# Deriving the Wang blocks, the $D_2$ species and the labels $J_{K_aK_c}$ of an asymmetric rotor

## Question

A symmetric-top level is labelled by $J$ and by the projection $K$ of the angular momentum on the figure axis. For an asymmetric top I am supposed to use two projections, $K_a$ and $K_c$, although the two operators do not commute. I would like to see three things derived.

1. Why does the Hamiltonian split into four tridiagonal blocks $E^+,E^-,O^+,O^-$, and which species of $D_2$ belongs to each?
2. Why is $K_a+K_c$ equal to $J$ or $J+1$?
3. Why does the energy increase with $\tau=K_a-K_c$? What stops levels from different blocks from crossing?

Could someone also work through the nine $J=4$ levels of H₂CO?

## Answer

The labels $K_a$ and $K_c$ are the values of $|K|$ that a level reaches in two different symmetric-top limits, so they need not be simultaneous eigenvalues. The blocks follow from the twofold rotations about the principal axes. The ordering follows because the blocks are so closely related that their eigenvalues interlace.

### 1. Premises and conventions

The molecule is a rigid body in field-free space. Electron and nuclear spins are left out, so all rotational functions are counted, without exchange restrictions. The principal axes $a,b,c$ form a right-handed frame, with moments of inertia $I_a<I_b<I_c$. With angular momenta in units of $\hbar$ and energies divided by $h$,

$$H=AJ_a^2+BJ_b^2+CJ_c^2,\qquad A=\frac{h}{8\pi^2I_a},\tag{1}$$

and likewise for $B$ and $C$. Thus $A>B>C>0$. Eigenvalues of $H$ are written $W$.

Components along body-fixed axes obey the commutation rule with reversed sign,

$$[J_a,J_b]=-iJ_c\quad\text{and cyclically}.$$

They commute with $\mathbf J^2$ and with the space-fixed projection, whose eigenvalue is $M$. We can therefore fix the integer $J$ and the value of $M$, and work in the $(2J+1)$-dimensional space spanned by the states $|K\rangle$ with

$$J_a|K\rangle=K|K\rangle,\qquad K=-J,\dots,J.$$

The energies do not depend on $M$, and the $2J+1$ copies with different $M$ count as one level.

### 2. The matrix of $H$

Define $\Lambda_\pm=J_b\mp iJ_c$. The commutation rule gives

$$[J_a,\Lambda_\pm]=\pm\Lambda_\pm,\qquad \Lambda_\mp\Lambda_\pm=\mathbf J^2-J_a^2\mp J_a.$$

The first relation says that $\Lambda_\pm$ changes $K$ by $\pm1$, and the second fixes the norm of the result. Choose the phases of the states so that the matrix elements are real and non-negative:

$$\Lambda_+|K\rangle=g_K|K+1\rangle,\qquad \Lambda_-|K\rangle=g_{K-1}|K-1\rangle,$$

$$g_K=\sqrt{J(J+1)-K(K+1)}=g_{-K-1}.$$

Introduce the abbreviations

$$\bar B=\tfrac12(B+C),\qquad D=A-\bar B,\qquad \delta=B-C.$$

Since $J_b^2+J_c^2=\mathbf J^2-J_a^2$ and $J_b^2-J_c^2=\tfrac12(\Lambda_+^2+\Lambda_-^2)$, equation (1) becomes

$$H=\bar B\,\mathbf J^2+DJ_a^2+\tfrac14\delta\,(\Lambda_+^2+\Lambda_-^2).$$

The matrix is real and symmetric, and its nonzero elements are

$$d_K=\langle K|H|K\rangle=\bar BJ(J+1)+DK^2,\tag{2}$$

$$f_K=\langle K+2|H|K\rangle=\tfrac14\delta\,g_Kg_{K+1}.\tag{3}$$

For $B>C$ we have $f_K>0$ throughout $-J\le K\le J-2$. The matrix is unchanged when all $K$ are reversed, because $d_{-K}=d_K$ and $f_{-K-2}=f_K$. The element joining $K=-1$ to $K=1$ is $f_{-1}=\tfrac14\delta J(J+1)$.

### 3. The twofold rotations

Let $R_q=\exp(i\pi J_q)$ for $q=a,b,c$. This rotation keeps $J_q$ and reverses the other two components, so it commutes with the sum of squares in (1). For integer $J$ we have $R_q^2=1$ and $R_aR_b=R_bR_a=R_c$. Together with the identity these operators form the group $D_2$. Its four species are defined by the eigenvalues of the rotations:

| Species | $R_a$ | $R_b$ | $R_c$ |
|---|---|---|---|
| $\mathrm A$ | $+1$ | $+1$ | $+1$ |
| $\mathrm B_a$ | $+1$ | $-1$ | $-1$ |
| $\mathrm B_b$ | $-1$ | $+1$ | $-1$ |
| $\mathrm B_c$ | $-1$ | $-1$ | $+1$ |

From its definition, $R_a|K\rangle=(-1)^K|K\rangle$.

Since $R_b$ reverses $J_a$, it must act as $R_b|K\rangle=\eta_K|-K\rangle$ with some phase $\eta_K$. It also reverses $J_c$, so $R_b\Lambda_+=\Lambda_-R_b$. Applying this to $|K\rangle$ gives $g_K\eta_{K+1}=g_{-K-1}\eta_K$, and hence $\eta_{K+1}=\eta_K$. All the phases equal one number $\eta$.

To find $\eta$, take the trace of $R_b$. In the basis $|K\rangle$ the sole diagonal element is the one at $K=0$, so the trace is $\eta$. In the eigenbasis of $J_b$, which has the same spectrum as $J_a$, the trace is $\sum_{K=-J}^{J}(-1)^K=(-1)^J$. Therefore

$$R_b|K\rangle=(-1)^J|-K\rangle,\qquad R_c|K\rangle=(-1)^{J+K}|-K\rangle.\tag{4}$$

### 4. The Wang factorisation

Equation (4) shows that the rotations are diagonal in the orthonormal Wang basis

$$|K,s\rangle=\frac{|K\rangle+s|-K\rangle}{\sqrt2}\quad(K=1,\dots,J;\ s=\pm1),$$

completed by $|0,+\rangle=|0\rangle$. There is no state $|0,-\rangle$. On $|K,s\rangle$ the eigenvalues are

$$R_a=(-1)^K,\qquad R_b=s(-1)^J,\qquad R_c=s(-1)^{J+K}.\tag{5}$$

Because $H$ commutes with the rotations, it has no elements between states that differ in any of these eigenvalues. It therefore splits into four blocks, named $E$ or $O$ for even or odd $K$, with $s$ as a superscript.

For $K,K'\ge1$, the symmetry under reversal of $K$ gives

$$\langle K',s|H|K,s\rangle=\langle K'|H|K\rangle+s\langle K'|H|-K\rangle.$$

By (2) and (3) the last term vanishes unless $K+K'=2$, that is $K=K'=1$, where it equals $sf_{-1}$. The state $|0\rangle$ has a different normalisation, which gives

$$\langle2,+|H|0\rangle=\frac{f_0+f_{-2}}{\sqrt2}=\sqrt2f_0.$$

With rows in order of increasing $K$, the blocks are

$$E^+=\begin{pmatrix}d_0&\sqrt2f_0&0&\cdots\\ \sqrt2f_0&d_2&f_2&\\ 0&f_2&d_4&\\ \vdots&&&\ddots\end{pmatrix},\qquad E^-=\begin{pmatrix}d_2&f_2&\cdots\\ f_2&d_4&\\ \vdots&&\ddots\end{pmatrix},$$

$$O^\pm=\begin{pmatrix}d_1\pm f_{-1}&f_1&0&\cdots\\ f_1&d_3&f_3&\\ 0&f_3&d_5&\\ \vdots&&&\ddots\end{pmatrix}.\tag{6}$$

Each is tridiagonal and ends at the largest $K\le J$ of its parity.

Comparing (5) with the table of species identifies each block. Counting the allowed $K$, from $0$ to $J$ for $s=+1$ and from $1$ to $J$ for $s=-1$, gives its size:

| Block | Values of $K$ | Species, even $J$ | Size, even $J$ | Species, odd $J$ | Size, odd $J$ |
|---|---|---|---|---|---|
| $E^+$ | $0,2,4,\dots$ | $\mathrm A$ | $J/2+1$ | $\mathrm B_a$ | $(J+1)/2$ |
| $E^-$ | $2,4,\dots$ | $\mathrm B_a$ | $J/2$ | $\mathrm A$ | $(J-1)/2$ |
| $O^+$ | $1,3,\dots$ | $\mathrm B_b$ | $J/2$ | $\mathrm B_c$ | $(J+1)/2$ |
| $O^-$ | $1,3,\dots$ | $\mathrm B_c$ | $J/2$ | $\mathrm B_b$ | $(J+1)/2$ |

**Even $J$ has $J/2+1$ levels of species $\mathrm A$ and $J/2$ of each $\mathrm B$ species. Odd $J$ has $(J-1)/2$ of species $\mathrm A$ and $(J+1)/2$ of each $\mathrm B$ species.** Both totals are $2J+1$.

### 5. The label $K_a$

For $B>C$, every element next to the diagonal of a block is positive. Row $n$ of the eigenvalue equation then determines the component $v_{n+1}$ from $v_n$ and $v_{n-1}$. If $v_1$ were zero, all components would be zero. So *every eigenvector has a nonzero first component*.

Two independent eigenvectors with the same eigenvalue could be combined into one with $v_1=0$. Hence *the eigenvalues within a block are distinct*.

Now hold $A$ and $C$ fixed and lower $B$ to $C$, the prolate limit. The eigenvalues change continuously and keep their order within each block. At $B=C$ the blocks are diagonal, with entries

$$W=CJ(J+1)+(A-C)K^2$$

that increase with $K$. Define $K_a$ as the value of $K$ that a level reaches in this limit. The $n$th lowest level of a block then carries the $n$th smallest $K$ of that block, so **within a block the energy rises with $K_a$**. By (5), the level has $R_a=(-1)^{K_a}$.

The pair $(K_a,s)$ identifies a level of given $J$. Write its energy as $W(K_a,s)$.

### 6. Comparing different blocks

The claim is that

$$W(K_a,-)<W(K_a,+)\qquad\text{for }K_a=1,\dots,J.\tag{7}$$

**Even $K_a$.** By (6), $E^-$ is $E^+$ with its first row and column removed. Cauchy's interlacing theorem for real symmetric matrices states that the ascending eigenvalues $\lambda_n$ of the full matrix and $\mu_n$ of the reduced one obey $\lambda_n\le\mu_n\le\lambda_{n+1}$. Counting from $n=1$, both $\mu_n$ and $\lambda_{n+1}$ carry $K_a=2n$. This gives (7), except that equality has still to be excluded.

Suppose that $E^+v=Wv$ and $E^-w=Ww$ with the same $W$. Let $\tilde v$ be $v$ without its first component, and let $e_1$ be the first unit vector. The rows of the first equation after the top one read

$$\sqrt2f_0v_1e_1+E^-\tilde v=W\tilde v.$$

Multiplying on the left by $w^{\mathsf T}$ cancels the terms in $\tilde v$ and leaves $\sqrt2f_0v_1w_1=0$. This is impossible, since $f_0>0$ and both first components are nonzero.

**Odd $K_a$.** By (6),

$$O^+-O^-=2f_{-1}e_1e_1^{\mathsf T},$$

which is positive semidefinite. By Weyl's monotonicity theorem, adding such a matrix to a real symmetric matrix lowers none of the ordered eigenvalues. The $n$th eigenvalue of either block carries $K_a=2n-1$, so again it remains to exclude equality. A shared eigenvalue, with eigenvectors $v$ of $O^+$ and $w$ of $O^-$, would give

$$0=w^{\mathsf T}(O^+-O^-)v=2f_{-1}w_1v_1,$$

which is impossible for the same reason. This proves (7).

### 7. The label $K_c$

The oblate limit needs no new matrix elements. Consider

$$H'=(A+C)\mathbf J^2-H=AJ_c^2+(A+C-B)J_b^2+CJ_a^2.\tag{8}$$

The components $(J_{a'},J_{b'},J_{c'})=(J_c,-J_b,J_a)$ obey the same commutation rule as the original ones, and $B'=A+C-B$ lies between $C$ and $A$. So $H'$ is a rotor of the form (1), and sections 2 to 6 apply to it. At fixed $J$ it has the same eigenvectors as $H$, with the order of the energies reversed.

Its rotations are $R_{a'}=R_c$ and $R_{b'}=R_b$, so its four blocks occupy the same four subspaces. By (5), $s$ is fixed by the eigenvalue of $R_b$. A level therefore has the same $s$ in both descriptions.

Define $K_c$ as the label that section 5 assigns to a level of $H'$. The limit $B'\to C$ is the oblate limit $B\to A$, in which $K_c$ is the magnitude of the projection on $c$ and

$$W=AJ(J+1)-(A-C)K_c^2.$$

Translating the earlier results from $H'$ back to $H$ gives three statements:

- A level has $R_c=(-1)^{K_c}$.
- Within a block the energy falls as $K_c$ rises.
- Of the two levels with the same $K_c\ge1$, the one with $s=+1$ lies below the one with $s=-1$.

Since $R_a=(-1)^{K_a}$, $R_c=(-1)^{K_c}$ and $R_b=R_aR_c$, the parities of $K_aK_c$ (e for even, o for odd) determine the species for every $J$:

$$\boxed{\mathrm{ee}=\mathrm A,\qquad \mathrm{eo}=\mathrm B_a,\qquad \mathrm{oo}=\mathrm B_b,\qquad \mathrm{oe}=\mathrm B_c.}$$

### 8. The correlation and the order of the levels

Equating the two expressions for $R_c$ gives

$$(-1)^{K_c}=s(-1)^{J+K_a}.$$

In a block with $s=+1$, the label $K_a$ runs over all numbers of one parity in $0,\dots,J$. The label $K_c$ runs over all numbers in the same range that have the parity of $J-K_a$. The map $K_a\mapsto J-K_a$ takes the first set onto the second and reverses the order.

In a block with $s=-1$, both ranges are $1,\dots,J$, and $K_c$ has the parity of $J+1-K_a$. Here the order-reversing map is $K_a\mapsto J+1-K_a$.

Within a block the energy rises with $K_a$ and falls with $K_c$, so the true pairing reverses the order. Two finite ordered sets of equal size admit just one such pairing. Therefore

$$\boxed{K_a+K_c=J\ \text{ in }E^+,O^+,\qquad K_a+K_c=J+1\ \text{ in }E^-,O^-.}\tag{9}$$

It follows that $\tau=K_a-K_c$ equals $2K_a-J$ for $s=+1$ and $2K_a-J-1$ for $s=-1$. Together these take each integer value from $-J$ to $J$ once. A step from $\tau$ to $\tau+1$ is of one of two kinds:

- From $(K_a,-)$ to $(K_a,+)$. The label $K_a$ is unchanged, and the energy rises by (7).
- From $(K_a,+)$ to $(K_a+1,-)$, with $K_a<J$. By (9) both levels have $K_c=J-K_a\ge1$, and the energy rises by the last of the three statements in section 7.

Thus **the energy increases strictly with $\tau$**. In the notation $J_{K_aK_c}$, the order is

$$J_{0,J}<J_{1,J}<J_{1,J-1}<J_{2,J-1}<\dots<J_{J,1}<J_{J,0}.\tag{10}$$

Neighbours in this chain become degenerate alternately in the prolate and in the oblate limit, and between the limits no two levels of the same $J$ meet. The result holds for the rigid, field-free, spinless rotor (1) at any fixed integer $J$ and any $A>B>C>0$.

### 9. Illustration: a model of H₂CO at $J=4$

Take a rigid model with an assumed planar geometry, in which the CO axis bisects the HCH angle. The assumed bond lengths are $r_{\rm CO}$ = 1.2 Å and $r_{\rm CH}$ = 1.1 Å, and the assumed HCH angle is $\theta$ = 120°. The masses of H, C and O are given as 1.008, 12 and 15.995 amu. All the numbers below belong to this model.

The two mirror planes make the products of inertia vanish. Summing over the atoms, and shifting from the carbon atom to the centre of mass with the parallel-axis theorem, gives

$$I_a=2m_{\rm H}r_{\rm CH}^2\sin^2\tfrac\theta2,$$

$$I_b=m_{\rm O}r_{\rm CO}^2+2m_{\rm H}r_{\rm CH}^2\cos^2\tfrac\theta2-\frac{\left(m_{\rm O}r_{\rm CO}-2m_{\rm H}r_{\rm CH}\cos\tfrac\theta2\right)^2}{m_{\rm C}+m_{\rm O}+2m_{\rm H}},$$

and $I_c=I_a+I_b$ for a planar body. Here $a$ is the CO axis and $c$ is normal to the plane. The constants come out in the required order:

$A$ = 276.236 GHz, $B$ = 39.656 GHz, $C$ = 34.678 GHz.

Hence $\bar B$ = 37.167 GHz, $D$ = 239.069 GHz and $\delta$ = 4.978 GHz.

For $J=4$, equation (3) gives

$$f_{-1}=5\delta,\qquad \sqrt2f_0=3\sqrt5\,\delta,\qquad f_1=\tfrac32\sqrt7\,\delta,\qquad f_2=\sqrt7\,\delta.$$

With the common diagonal term $20\bar B$ subtracted, the blocks (6) are

$$E^+:\begin{pmatrix}0&3\sqrt5\,\delta&0\\ 3\sqrt5\,\delta&4D&\sqrt7\,\delta\\ 0&\sqrt7\,\delta&16D\end{pmatrix},\qquad E^-:\begin{pmatrix}4D&\sqrt7\,\delta\\ \sqrt7\,\delta&16D\end{pmatrix},$$

$$O^s:\begin{pmatrix}D+5s\delta&\tfrac32\sqrt7\,\delta\\ \tfrac32\sqrt7\,\delta&9D\end{pmatrix}.$$

With $x=W-20\bar B$, the ninth-degree secular equation reduces to one cubic and three quadratics:

$$E^+:\quad x^3-20Dx^2+(64D^2-52\delta^2)\,x+720D\delta^2=0,$$

$$E^-:\quad x=10D\pm\sqrt{36D^2+7\delta^2},$$

$$O^s:\quad x=5D+\tfrac52s\delta\pm\sqrt{\left(4D-\tfrac52s\delta\right)^2+\tfrac{63}{4}\delta^2}.$$

Within each block, assign $K_a$ in order of increasing energy and take $K_c$ from (9):

| Level | $\tau$ | Block | Species | $W$ (GHz) | Gap to the level below (GHz) |
|---|---|---|---|---|---|
| $4_{04}$ | $-4$ | $E^+$ | $\mathrm A$ | 742.168 | |
| $4_{14}$ | $-3$ | $O^-$ | $\mathrm B_c$ | 957.309 | 215 |
| $4_{13}$ | $-2$ | $O^+$ | $\mathrm B_b$ | 1007.086 | 49.8 |
| $4_{23}$ | $-1$ | $E^-$ | $\mathrm B_a$ | 1699.549 | 692 |
| $4_{22}$ | $0$ | $E^+$ | $\mathrm A$ | 1700.714 | 1.16 |
| $4_{32}$ | $1$ | $O^-$ | $\mathrm B_c$ | 2895.157 | 1194 |
| $4_{31}$ | $2$ | $O^+$ | $\mathrm B_b$ | 2895.162 | 0.00531 |
| $4_{41}$ | $3$ | $E^-$ | $\mathrm B_a$ | 4568.501 | 1673 |
| $4_{40}$ | $4$ | $E^+$ | $\mathrm A$ | 4568.501 | 6.15 × 10⁻⁶ |

There are three levels of species $\mathrm A$ and two of each $\mathrm B$ species, as counted in section 4. Each $J_q^2$ has trace $\sum_{K=-4}^{4}K^2=60$, so the nine energies must add up to $60(A+B+C)$, and they do: the sum is 21034.1 GHz.

The splitting of the pairs with equal $K_a$ shrinks from 49.8 GHz at $K_a=1$ to 6.15 kHz at $K_a=4$. In each pair the level with $s=-1$ is the lower one, as (7) requires, and the nine levels follow the order (10).

How do the levels keep this order as $B$ moves from the prolate to the oblate limit? The plot shows the six lowest $J=4$ levels against $(B-C)/(A-C)$, with $A$ = 276.236 GHz and $C$ = 34.678 GHz held fixed and the H₂CO model marked at 0.021. Levels with equal $K_a$ start together at $B=C$ and levels with equal $K_c$ end together at $B=A$; in between, neighbours may lie closer than the plot resolves, but by (10) they never meet.

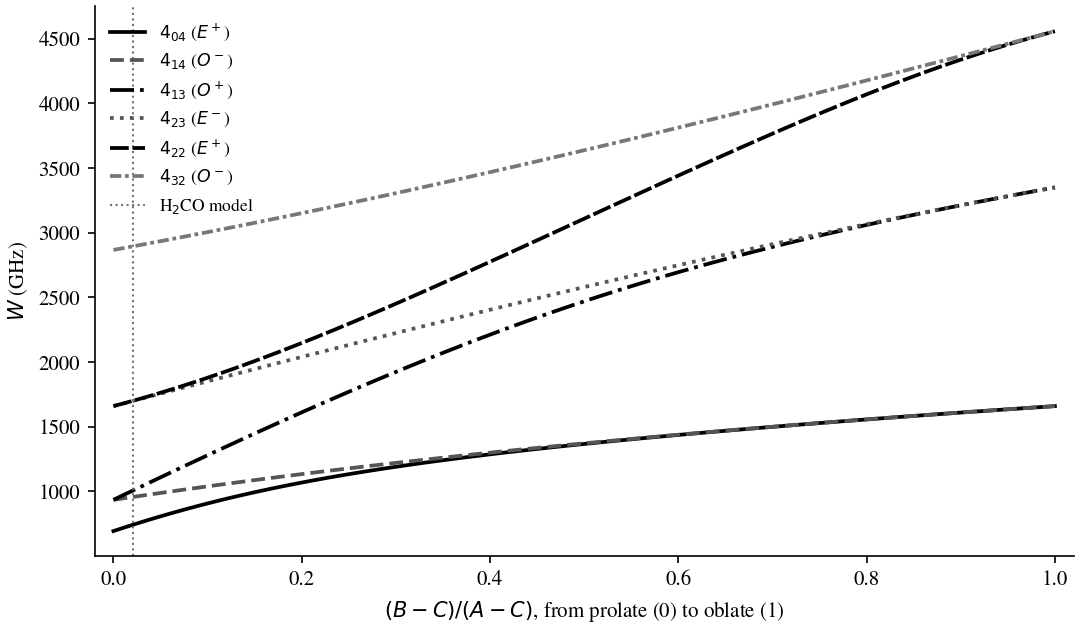

